\textbf{Student.} The Rayleigh--Rice relation ties the light scattered into one direction to one value of the height spectrum. But every point of a rough surface radiates in every direction. Why should a single spatial frequency matter?

\textbf{Lecturer.} Because the first-order boundary conditions are linear in the profile. Start with the premises. Vacuum fills $z>h(\mathbf r)$, where $\mathbf r=(x,y)$. Below lies a homogeneous, isotropic, nonmagnetic half-space with local relative permittivity $\varepsilon$, $\operatorname{Im}\varepsilon>0$. The height $h$ is a smooth, real, stationary random function with zero mean, variance $\sigma^2$ and a continuous spectrum.

A plane wave with vacuum wavelength $\lambda$, wavenumber $k=2\pi/\lambda$ and time factor $e^{-\mathrm i\omega t}$ arrives in the $xz$ plane at polar angle $\theta_i$, advancing towards $+x$. The scattered direction has polar angle $\theta_s$ and azimuth $\phi_s$, measured from $+x$. We assume that the fields on each side continue smoothly to $z=0$ and can be expanded in the amplitude of $h$. We keep first order, taking $k|h|$, $k|\sqrt\varepsilon\,h|$ and the slope small compared with one. We want the bidirectional reflectance distribution function,
\begin{equation}
\mathrm{BRDF}=\frac{1}{P_i\cos\theta_s}\,\frac{dP_s}{d\Omega},
\label{eq:def}
\end{equation}
where $P_i$ is the incident power and $dP_s$ the mean power scattered into the solid angle $d\Omega$.

\textbf{Student.} You have said nothing about polarisation.

\textbf{Lecturer.} It enters through Maxwell's equations. Put $\mathbf G=Z_0\mathbf H$, with $Z_0$ the vacuum impedance, and let $\varepsilon_m$ be $1$ above the surface and $\varepsilon$ below. Then
\begin{equation}
\nabla\times\mathbf E=\mathrm ik\,\mathbf G,\qquad
\nabla\times\mathbf G=-\mathrm ik\,\varepsilon_m\mathbf E .
\label{eq:maxwell}
\end{equation}
Take a horizontal unit vector $\hat{\mathbf u}$ and set $\hat{\mathbf v}=\hat{\mathbf z}\times\hat{\mathbf u}$. Substitution shows that a plane wave with wave vector $k(s\hat{\mathbf u}+\gamma\hat{\mathbf z})$, where $s^2+\gamma^2=\varepsilon_m$, has the amplitudes
\begin{equation}
\mathbf E=a\,\hat{\mathbf v}+\frac{b}{\varepsilon_m}(\gamma\hat{\mathbf u}-s\hat{\mathbf z}),\qquad
\mathbf G=b\,\hat{\mathbf v}+a\,(s\hat{\mathbf z}-\gamma\hat{\mathbf u}).
\label{eq:wave}
\end{equation}
Here $a$ is the s-polarised part and $b$ the p-polarised part. In vacuum the time-averaged Poynting flux along $z$ is
\begin{equation}
\frac{\operatorname{Re}(\mathbf E\times\mathbf G^*)_z}{2Z_0}
=\frac{\operatorname{Re}\gamma}{2Z_0}\left(|a|^2+|b|^2\right).
\label{eq:flux}
\end{equation}
For $j=i,s$ abbreviate $s_j=\sin\theta_j$, $c_j=\cos\theta_j$ and $w_j=\sqrt{\varepsilon-s_j^2}$, with $\operatorname{Im}w_j>0$.

Zeroth order is the flat surface. The incident, reflected and transmitted waves have $\hat{\mathbf u}=\hat{\mathbf x}$ and $\gamma=-c_i,\ c_i,\ -w_i$. Continuity of the horizontal fields gives
\begin{equation}
\begin{aligned}
a_i+a_r&=a_t, & c_i(a_i-a_r)&=w_ia_t,\\
b_i+b_r&=b_t, & c_i(b_i-b_r)&=w_ib_t/\varepsilon .
\end{aligned}
\end{equation}
The reflection coefficients are therefore
\begin{equation}
r_{\mathrm s}=\frac{a_r}{a_i}=\frac{c_i-w_i}{c_i+w_i},\qquad
r_{\mathrm p}=\frac{b_r}{b_i}=\frac{\varepsilon c_i-w_i}{\varepsilon c_i+w_i},
\label{eq:fresnel}
\end{equation}
and the electric field just inside the medium is $\mathbf e\,e^{\mathrm iks_ix}$, with
\begin{equation}
\mathbf e=2c_i\left(\frac{a_i\,\hat{\mathbf y}}{c_i+w_i}
-\frac{b_i\,(w_i\hat{\mathbf x}+s_i\hat{\mathbf z})}{\varepsilon c_i+w_i}\right).
\label{eq:inside}
\end{equation}

\textbf{Student.} Now you will say that this field drives the bumps. But $E_z$ jumps at the surface, just where the bumps are. Which value do you take?

\textbf{Lecturer.} The boundary conditions decide. Let $[\mathbf F]$ be the upper field minus the lower one, for $\mathbf F=\mathbf E$ or $\mathbf G$, and let $\parallel$ mark horizontal components. The surface has tangents $\hat{\mathbf x}+\hat{\mathbf z}\,\partial_xh$ and $\hat{\mathbf y}+\hat{\mathbf z}\,\partial_yh$, so tangential continuity reads
\begin{equation}
[\mathbf F_\parallel]+[F_z]\,\nabla_\parallel h=0\qquad\text{at } z=h .
\end{equation}
Write $\mathbf F=\mathbf F^{(0)}+\mathbf F^{(1)}+\dots$ and expand about $z=0$. The terms linear in $h$ give
\begin{equation}
[\mathbf F^{(1)}_\parallel]=-h\,[\partial_z\mathbf F^{(0)}_\parallel]-[F^{(0)}_z]\,\nabla_\parallel h
\qquad\text{at } z=0 .
\label{eq:expand}
\end{equation}
To remove the $z$ derivative, use the identity $(\nabla\times\mathbf F)_\parallel=\hat{\mathbf z}\times(\partial_z\mathbf F_\parallel-\nabla_\parallel F_z)$ in \eqref{eq:maxwell}.

For the electric field, continuity of $\mathbf G^{(0)}_\parallel$ implies $[\partial_z\mathbf E^{(0)}_\parallel]=\nabla_\parallel[E^{(0)}_z]$. The right side of \eqref{eq:expand} becomes $-\nabla_\parallel(h[E_z^{(0)}])$. Continuity of $\varepsilon_mE_z^{(0)}$ supplies the jump you asked about: $[E_z^{(0)}]=(\varepsilon-1)e_ze^{\mathrm iks_ix}$.

For the magnetic field, $G_z^{(0)}$ and $\mathbf E^{(0)}_\parallel$ are continuous, so $\hat{\mathbf z}\times[\partial_z\mathbf G^{(0)}_\parallel]=\mathrm ik(\varepsilon-1)\mathbf e_\parallel e^{\mathrm iks_ix}$. Hence
\begin{equation}
\begin{aligned}
[\mathbf E^{(1)}_\parallel]&=-(\varepsilon-1)\,e_z\,\nabla_\parallel\!\left(h\,e^{\mathrm iks_ix}\right),\\
\hat{\mathbf z}\times[\mathbf G^{(1)}_\parallel]&=-\mathrm ik(\varepsilon-1)\,\mathbf e_\parallel\,h\,e^{\mathrm iks_ix}.
\end{aligned}
\label{eq:jumps}
\end{equation}

\textbf{Student.} Those sources still cover the whole surface. Where is the single frequency?

\textbf{Lecturer.} Let the surface repeat with a square cell of area $A$, which we later send to infinity, and write
\begin{equation}
h(\mathbf r)=\sum_{\mathbf f}h_{\mathbf f}\,e^{2\pi\mathrm i\,\mathbf f\cdot\mathbf r},
\end{equation}
with $\mathbf f$ in cycles per unit length. Equations \eqref{eq:jumps} are linear, so each term drives its own diffraction order, with horizontal wave vector $ks_i\hat{\mathbf x}+2\pi\mathbf f$. Equate this to $ks_s\hat{\mathbf u}$, where now $\hat{\mathbf u}=(\cos\phi_s,\sin\phi_s,0)$:
\begin{equation}
f_x=\frac{\sin\theta_s\cos\phi_s-\sin\theta_i}{\lambda},\qquad
f_y=\frac{\sin\theta_s\sin\phi_s}{\lambda}.
\label{eq:grating}
\end{equation}
One direction thus selects one frequency. Orders that would need $s_s>1$ have imaginary $\gamma$ in vacuum and, by \eqref{eq:flux}, carry no power upwards.

The incident wave is already contained in zeroth order. Each new order therefore consists of an outgoing wave $(a,b)$ with $\gamma=c_s$ above and a decaying wave $(a',b')$ with $\gamma=-w_s$ below. Insert \eqref{eq:wave} into \eqref{eq:jumps}, use $\hat{\mathbf z}\times\hat{\mathbf v}=-\hat{\mathbf u}$, and put $g=\mathrm ik(\varepsilon-1)h_{\mathbf f}$. The components along $\hat{\mathbf v}$ and $\hat{\mathbf u}$ are
\begin{equation}
\begin{aligned}
a-a'&=0, & c_sa+w_sa'&=g\,\mathbf e\cdot\hat{\mathbf v},\\
c_sb+w_sb'/\varepsilon&=-g\,s_se_z, & b-b'&=g\,\mathbf e\cdot\hat{\mathbf u}.
\end{aligned}
\end{equation}
Eliminating the primed amplitudes leaves
\begin{equation}
a=\frac{g\,\mathbf e\cdot\hat{\mathbf v}}{c_s+w_s},\qquad
b=\frac{g\,(w_s\,\mathbf e\cdot\hat{\mathbf u}-\varepsilon s_se_z)}{\varepsilon c_s+w_s}.
\end{equation}
Now substitute \eqref{eq:inside}, with $\hat{\mathbf v}=(-\sin\phi_s,\cos\phi_s,0)$. Unit incident amplitude in polarisation $\alpha$ produces the scattered amplitude $2\mathrm ikc_ih_{\mathbf f}\,q_{\alpha\beta}$ in polarisation $\beta$, where
\begin{equation}
\begin{aligned}
q_{\mathrm{ss}}&=\frac{(\varepsilon-1)\cos\phi_s}{(c_i+w_i)(c_s+w_s)},\\
q_{\mathrm{sp}}&=\frac{(\varepsilon-1)\,w_s\sin\phi_s}{(c_i+w_i)(\varepsilon c_s+w_s)},\\
q_{\mathrm{ps}}&=\frac{(\varepsilon-1)\,w_i\sin\phi_s}{(\varepsilon c_i+w_i)(c_s+w_s)},\\
q_{\mathrm{pp}}&=\frac{(\varepsilon-1)(\varepsilon s_is_s-w_iw_s\cos\phi_s)}{(\varepsilon c_i+w_i)(\varepsilon c_s+w_s)}.
\end{aligned}
\label{eq:q}
\end{equation}
The polarisation factor is defined as $Q_{\alpha\beta}=|q_{\alpha\beta}|^2$.

\textbf{Student.} That was a lot of signs. Why should I trust them?

\textbf{Lecturer.} Try a constant height $h_0$, which the boundary equations allow. Raising a mirror by $h_0$ multiplies its reflected amplitude by $e^{-2\mathrm ikc_ih_0}$, so the first-order change is $-2\mathrm ikc_ih_0\,r$. We must find $q=-r$ at $\theta_s=\theta_i$, $\phi_s=0$. Indeed, the identities
\begin{equation}
\varepsilon-1=w_i^2-c_i^2,\qquad
(\varepsilon-1)(\varepsilon s_i^2-w_i^2)=w_i^2-\varepsilon^2c_i^2
\end{equation}
reduce \eqref{eq:q} there to $q_{\mathrm{ss}}=-r_{\mathrm s}$ and $q_{\mathrm{pp}}=-r_{\mathrm p}$, with the coefficients \eqref{eq:fresnel}.

\textbf{Student.} But power is quadratic in the field. You dropped the second-order field, and its product with the zeroth-order field is of the same order as the square you are about to keep.

\textbf{Lecturer.} That product belongs to the specular beam. Cross terms between different horizontal wave vectors vanish when the flux is averaged over the cell, and the zeroth-order field has $\mathbf f=0$. For $\mathbf f\ne0$ the power therefore begins with the square of the first-order amplitude. By \eqref{eq:flux}, such an order carries the fraction
\begin{equation}
\eta_{\mathbf f}=\frac{c_s}{c_i}\,\bigl|2kc_ih_{\mathbf f}\,q_{\alpha\beta}\bigr|^2
=4k^2c_ic_s\,Q_{\alpha\beta}\,|h_{\mathbf f}|^2
\label{eq:eta}
\end{equation}
of the incident power.

\textbf{Student.} Those are discrete beams, and they depend on a cell you invented.

\textbf{Lecturer.} The cell drops out when we count them. An element $d^2f$ contains $A\,d^2f$ orders. With angle brackets for the ensemble mean, define the power spectral density
\begin{equation}
S(f_x,f_y)=\lim_{A\to\infty}A\,\langle|h_{\mathbf f}|^2\rangle,\qquad
\int_{-\infty}^{\infty}\!\int_{-\infty}^{\infty}S\,df_x\,df_y=\sigma^2 .
\label{eq:psd}
\end{equation}
The normalisation is Parseval's theorem. This $S$ is two-dimensional and two-sided, and has the dimension of length to the fourth power. Summing \eqref{eq:eta} over the element gives
\begin{equation}
\frac{dP_s}{P_i}=4k^2c_ic_s\,Q_{\alpha\beta}\,S\,d^2f .
\label{eq:df}
\end{equation}
The Jacobian of \eqref{eq:grating} converts frequency to solid angle:
\begin{equation}
d^2f=\frac{\sin\theta_s\cos\theta_s}{\lambda^2}\,d\theta_s\,d\phi_s=\frac{c_s}{\lambda^2}\,d\Omega .
\end{equation}
This second factor $c_s$ cancels the cosine in \eqref{eq:def}. With $4k^2=16\pi^2/\lambda^2$ we reach the Rayleigh--Rice relation,
\begin{equation}
\boxed{\mathrm{BRDF}_{\alpha\beta}=\frac{16\pi^2}{\lambda^4}\,\cos\theta_i\cos\theta_s\,Q_{\alpha\beta}\,S(f_x,f_y)}
\label{eq:rr}
\end{equation}
It describes the light outside the specular beam under our premises, to first order in height for the field and so to second order for the power. For a detector without an analyser, sum over $\beta$.

\textbf{Student.} Then can I read $\sigma$ from the total diffuse power?

\textbf{Lecturer.} With one further premise. Integrate \eqref{eq:df} in the limit where $S$ is concentrated near $\mathbf f=0$. Then $c_s\to c_i$, the sum of $Q_{\alpha\beta}$ over $\beta$ tends to $|r_\alpha|^2$, and \eqref{eq:psd} gives
\begin{equation}
\frac{P_s}{P_i}\to|r_\alpha|^2\left(\frac{4\pi\sigma\cos\theta_i}{\lambda}\right)^2 .
\end{equation}
For a broader spectrum the integral weights $S$ by $c_sQ_{\alpha\beta}$ and omits the frequencies whose orders do not radiate.

\textbf{Student.} Give me numbers for a polished copper film at $633$~nm. And a film is not a half-space.

\textbf{Lecturer.} Take a model of such a film, with an assumed permittivity $\varepsilon=-12+1\,\mathrm i$, an assumed thickness $d=300$~nm and the assumed spectrum
\begin{equation}
S=\pi\sigma^2\ell^2\exp\!\left(-\pi^2\ell^2|\mathbf f|^2\right),
\end{equation}
with assumed values $\sigma=1$~nm and $\ell=300$~nm. The results belong to this model. The spectrum integrates to $\sigma^2$, and the mean square slope is $\int4\pi^2|\mathbf f|^2S\,d^2f=4\sigma^2/\ell^2$. The expansion parameters are small: $k\sigma=0.00993$, $k|\sqrt\varepsilon|\sigma=0.0344$ and $2\sigma/\ell=0.00667$.

Illuminate at $\theta_i=60^\circ$ and detect at $\theta_s=20^\circ$, $\phi_s=0$. Inside the metal the amplitudes decay over the length $\delta=1/(k\operatorname{Im}w_j)$, which is $28.2$~nm for the transmitted wave and $28.9$~nm for the scattered one. With the longer of these, a round trip through the film attenuates the amplitude by $e^{-2d/\delta}=9.7 \times 10^{-10}$, and we take the film as a half-space.

Equation \eqref{eq:grating} selects $f_x=-828$~mm$^{-1}$ and $f_y=0$, a surface period of $1208$~nm, where $S=1.54 \times 10^{5}$~nm$^4$. The crossed polarisations vanish because $\sin\phi_s=0$, and \eqref{eq:q} gives $Q_{\mathrm{ss}}=0.969$ and $Q_{\mathrm{pp}}=1.84$.

\textbf{Student.} A factor above one? That looks like more light out than in.

\textbf{Lecturer.} The power fraction is \eqref{eq:eta}, in which $Q$ is multiplied by $4k^2c_ic_s|h_{\mathbf f}|^2$. Putting our values into \eqref{eq:rr} gives
\begin{equation}
\mathrm{BRDF}_{\mathrm{ss}}=6.89 \times 10^{-5}\ \mathrm{sr}^{-1},\qquad
\mathrm{BRDF}_{\mathrm{pp}}=1.31 \times 10^{-4}\ \mathrm{sr}^{-1}.
\end{equation}
Both readings come from the same value of $S$, and their ratio, $Q_{\mathrm{pp}}/Q_{\mathrm{ss}}=1.90$, is fixed by the permittivity and the angles.

The angle $\theta_s$ sweeps through the plane of incidence in the plot of \eqref{eq:rr} for our model film, with $\theta_i=60^\circ$ and $\lambda=633$~nm held fixed and negative angles standing for $\phi_s=\pi$. Although $S$ is largest in the specular direction, both curves peak nearer the normal, because $S$ is weighted by $\cos\theta_s\,Q_{\alpha\beta}$. They nearly meet in the specular direction, where the polarisation factors become $|r_{\mathrm s}|^2$ and $|r_{\mathrm p}|^2$, while towards the normal and behind it p-polarised light is scattered more strongly.

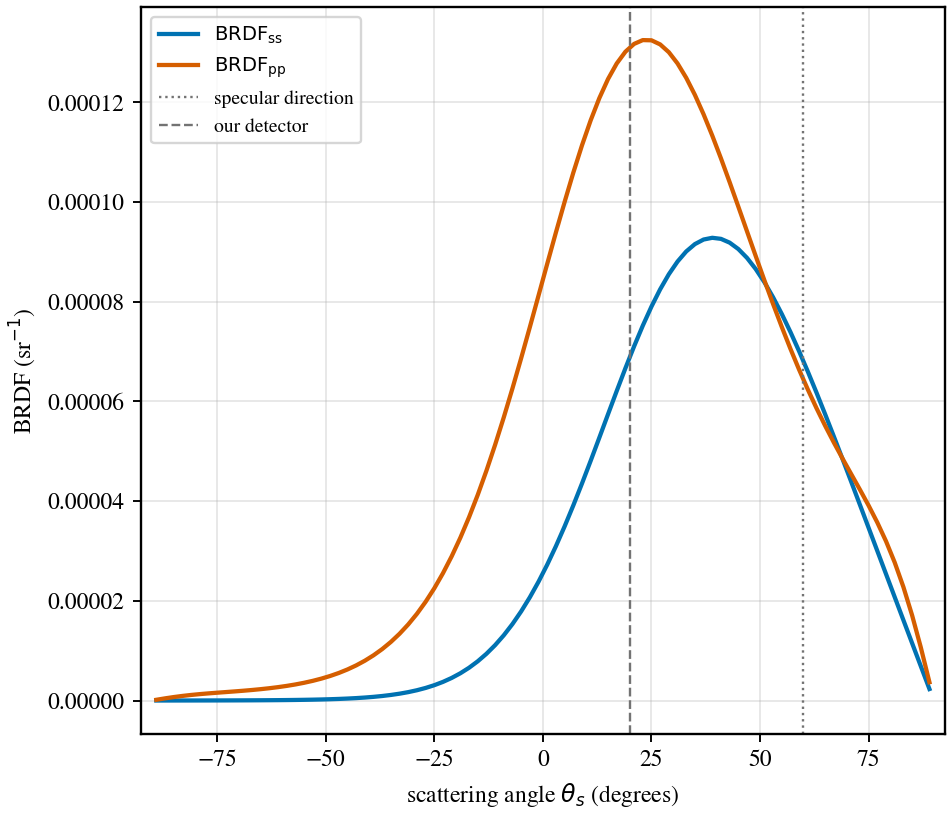

